Wind charge of a Zn impurity in a Cu wire: a worked problem

THE PROBLEM

One Zn atom replaces a Cu atom in a wire that carries a current. Find the wind charge Z_w of the Zn atom and the wind force on it.

Convention: the electron charge is −e with e > 0. The field E and the current density j point along +x. The wind force is written F_w = Z_w e E, so a negative Z_w means a force along the electron flow. The direct force of the field on the ion is not part of Z_w.

Model: the conduction electrons form a degenerate free-electron gas, and the impurity is a fixed, spherical, elastic scatterer. The parameters marked "assumed" are model choices, so the results belong to this model.

• Fermi wave number (assumed): k_F = 14 nm⁻¹
• Electron mean free path (assumed): L = 20 nm
• Phase shifts at the Fermi energy (assumed): δ₀ = 0.6 rad, δ₁ = 0.25 rad
• Phase shifts for l ≥ 3 (assumed): zero
• Current density (given): j = 10¹⁰ A/m²
• Excess nuclear charge of Zn over Cu: ΔZ = 1, assumed to be fully screened by the conduction electrons

The phase shift δ₂ is left for you to find.

STEP 1. HOW MUCH MOMENTUM DOES ONE ELECTRON GIVE?

An electron arrives with momentum ħk and leaves at angle θ with the same speed.

Pause and predict: what fraction of ħk does it hand over along its original direction?

It hands over 1 − cos θ. The sideways parts average to zero because the scattering is symmetric about the incoming direction. With scattering amplitude A(θ), the momentum transfer is therefore governed by the transport cross-section

σ_tr = ∫ (1 − cos θ) |A(θ)|² dΩ.

An electron state of speed v, normalised to unit volume, delivers momentum at the rate ħk v σ_tr. Pauli blocking does not change the sum over states: the forward rate contains g(1 − g′), the reverse rate g′(1 − g), and the products gg′ cancel in the difference. Here g and g′ are the occupations of the two states.

STEP 2. ADD UP THE ELECTRONS

With relaxation time τ = L/v_F, the steady Boltzmann equation gives, to first order in E, the change of occupation

δg = −eτ E v_x (−∂g₀/∂ε),

where g₀ is the equilibrium occupation. We take this bulk distribution as the one that reaches the impurity. By symmetry g₀ itself gives no net force.

Pause and predict: which electrons contribute to the force?

In the degenerate limit −∂g₀/∂ε becomes δ(ε − ε_F), so the sum runs over the Fermi surface. Including both spins,

F_w = −eτ E v_F σ_tr × (1/4π³) ∫ ħk_x v_x δ(ε − ε_F) d³k.

The angular integral of cos² is 4π/3, and the radial integral of the delta function gives 1/(ħv_F). The last factor is then

(1/4π³)(4π/3) k_F² (ħk_F v_F)/(ħv_F) = k_F³/(3π²) = n,

the electron density. Since v_F τ = L,

F_w = −n L σ_tr e E, so Z_w = −n L σ_tr.

Check the units: nm⁻³ × nm × nm² = 1. The wind charge is a pure number.

STEP 3. BRING IN THE PHASE SHIFTS

At the Fermi energy the partial-wave amplitude is

A(θ) = (1/k_F) Σ (2l+1) exp(iδ_l) sin δ_l P_l(cos θ), with l = 0, 1, 2, …

Orthogonality of the Legendre polynomials gives the part without cos θ:

∫ |A|² dΩ = (4π/k_F²) Σ (2l+1) sin² δ_l.

Pause and predict: which pairs of partial waves survive when |A|² is multiplied by cos θ?

Neighbours survive, because x P_l is a combination of P_(l+1) and P_(l−1). With

∫ x P_l P_(l+1) dx = 2(l+1)/[(2l+1)(2l+3)] over −1 ≤ x ≤ 1,

the second part is

∫ cos θ |A|² dΩ = (8π/k_F²) Σ (l+1) sin δ_l sin δ_(l+1) cos(δ_l − δ_(l+1)).

To subtract it, split the first sum by writing 2l+1 = (l+1) + l and shifting the index in the second piece:

Σ (2l+1) sin² δ_l = Σ (l+1)[sin² δ_l + sin² δ_(l+1)].

Now use the identity

sin² a + sin² b − 2 sin a sin b cos(a − b) = sin²(a − b).

The difference collapses to

σ_tr = (4π/k_F²) S, with S = Σ (l+1) sin²(δ_l − δ_(l+1)).

Insert this and n = k_F³/(3π²) into Z_w = −n L σ_tr:

Z_w = −(4 k_F L/(3π)) Σ (l+1) sin²(δ_l − δ_(l+1)).

STEP 4. FIND THE MISSING PHASE SHIFT

Pause and predict: which condition ties the phase shifts to the extra proton of Zn?

It is the Friedel sum rule for complete screening, with both spins counted:

ΔZ = (2/π) Σ (2l+1) δ_l.

Solving for δ₂,

δ₂ = (πΔZ/2 − δ₀ − 3δ₁)/5 = 0.0442 rad.

STEP 5. PUT IN THE NUMBERS

Before you calculate, guess which term of S is the largest.

• l = 0: sin²(δ₀ − δ₁) = 0.118
• l = 1: 2 sin²(δ₁ − δ₂) = 0.0836
• l = 2: 3 sin²(δ₂ − 0) = 0.00585

The l = 0 term is the largest. Do not drop the l = 2 term: δ₃ is zero, but the difference δ₂ − δ₃ is not. The sum is S = 0.207.

The prefactor is 4 k_F L/(3π) = 119, with nm⁻¹ and nm cancelling. Hence

Z_w = −119 × 0.207 = −24.6.

Repeat the calculation through the cross-section:

• n = k_F³/(3π²) = 92.7 nm⁻³
• σ_tr = 4πS/k_F² = 0.0133 nm²
• −n L σ_tr = −24.6

The two routes agree.

STEP 6. FROM WIND CHARGE TO FORCE

The same δg gives the current density j = n e² L E/(ħk_F). The field in the wire is therefore

E = ħk_F j/(n e² L) = 310 V/m,

and the wind force is

F_w = Z_w e E = −1.22 × 10⁻¹⁵ N.

The minus sign says that the force points along −x, with the electron flow.

Pause and predict: L doubles while j, k_F and the phase shifts stay fixed. What happens to Z_w, and what happens to F_w?

Z_w doubles, but E halves. Substituting E into F_w = −n L σ_tr e E shows the cancellation:

F_w = −σ_tr ħk_F j/e.

The force at fixed current density does not depend on L.

STEP 7. TEST YOURSELF

Suppose you forget the factor 1 − cos θ and use the total cross-section. By what factor does the size of Z_w change?

The sum S is replaced by Σ (2l+1) sin² δ_l = 0.512. The result is too large in size by a factor of 2.47, because forward scattering is then counted as if it transferred the full momentum.

The plot below shows how each scattering direction contributes to the total and the transport cross-section, for k_F = 14 nm⁻¹, δ₀ = 0.6 rad, δ₁ = 0.25 rad and δ₂ = 0.0442 rad. The area under each curve is the corresponding cross-section. The total curve is highest in the forward direction, cos θ = 1, exactly where the factor 1 − cos θ brings the transport curve to zero.

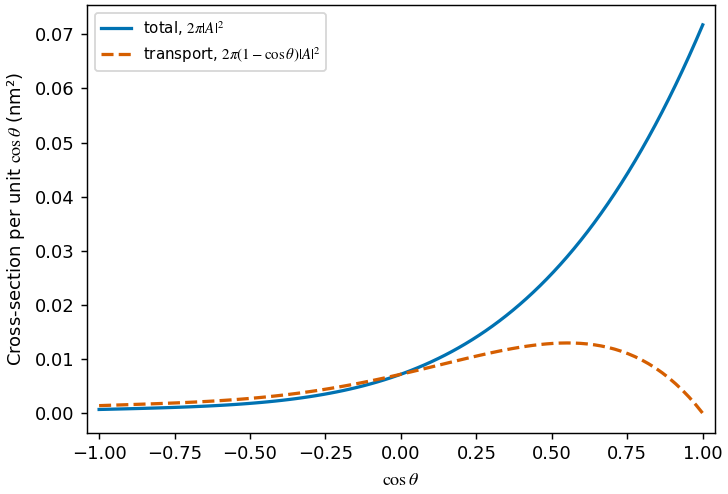

ANSWER

For the model Zn impurity, Z_w = −24.6. At j = 10¹⁰ A/m² the wind force is 1.22 × 10⁻¹⁵ N in the direction of the electron flow.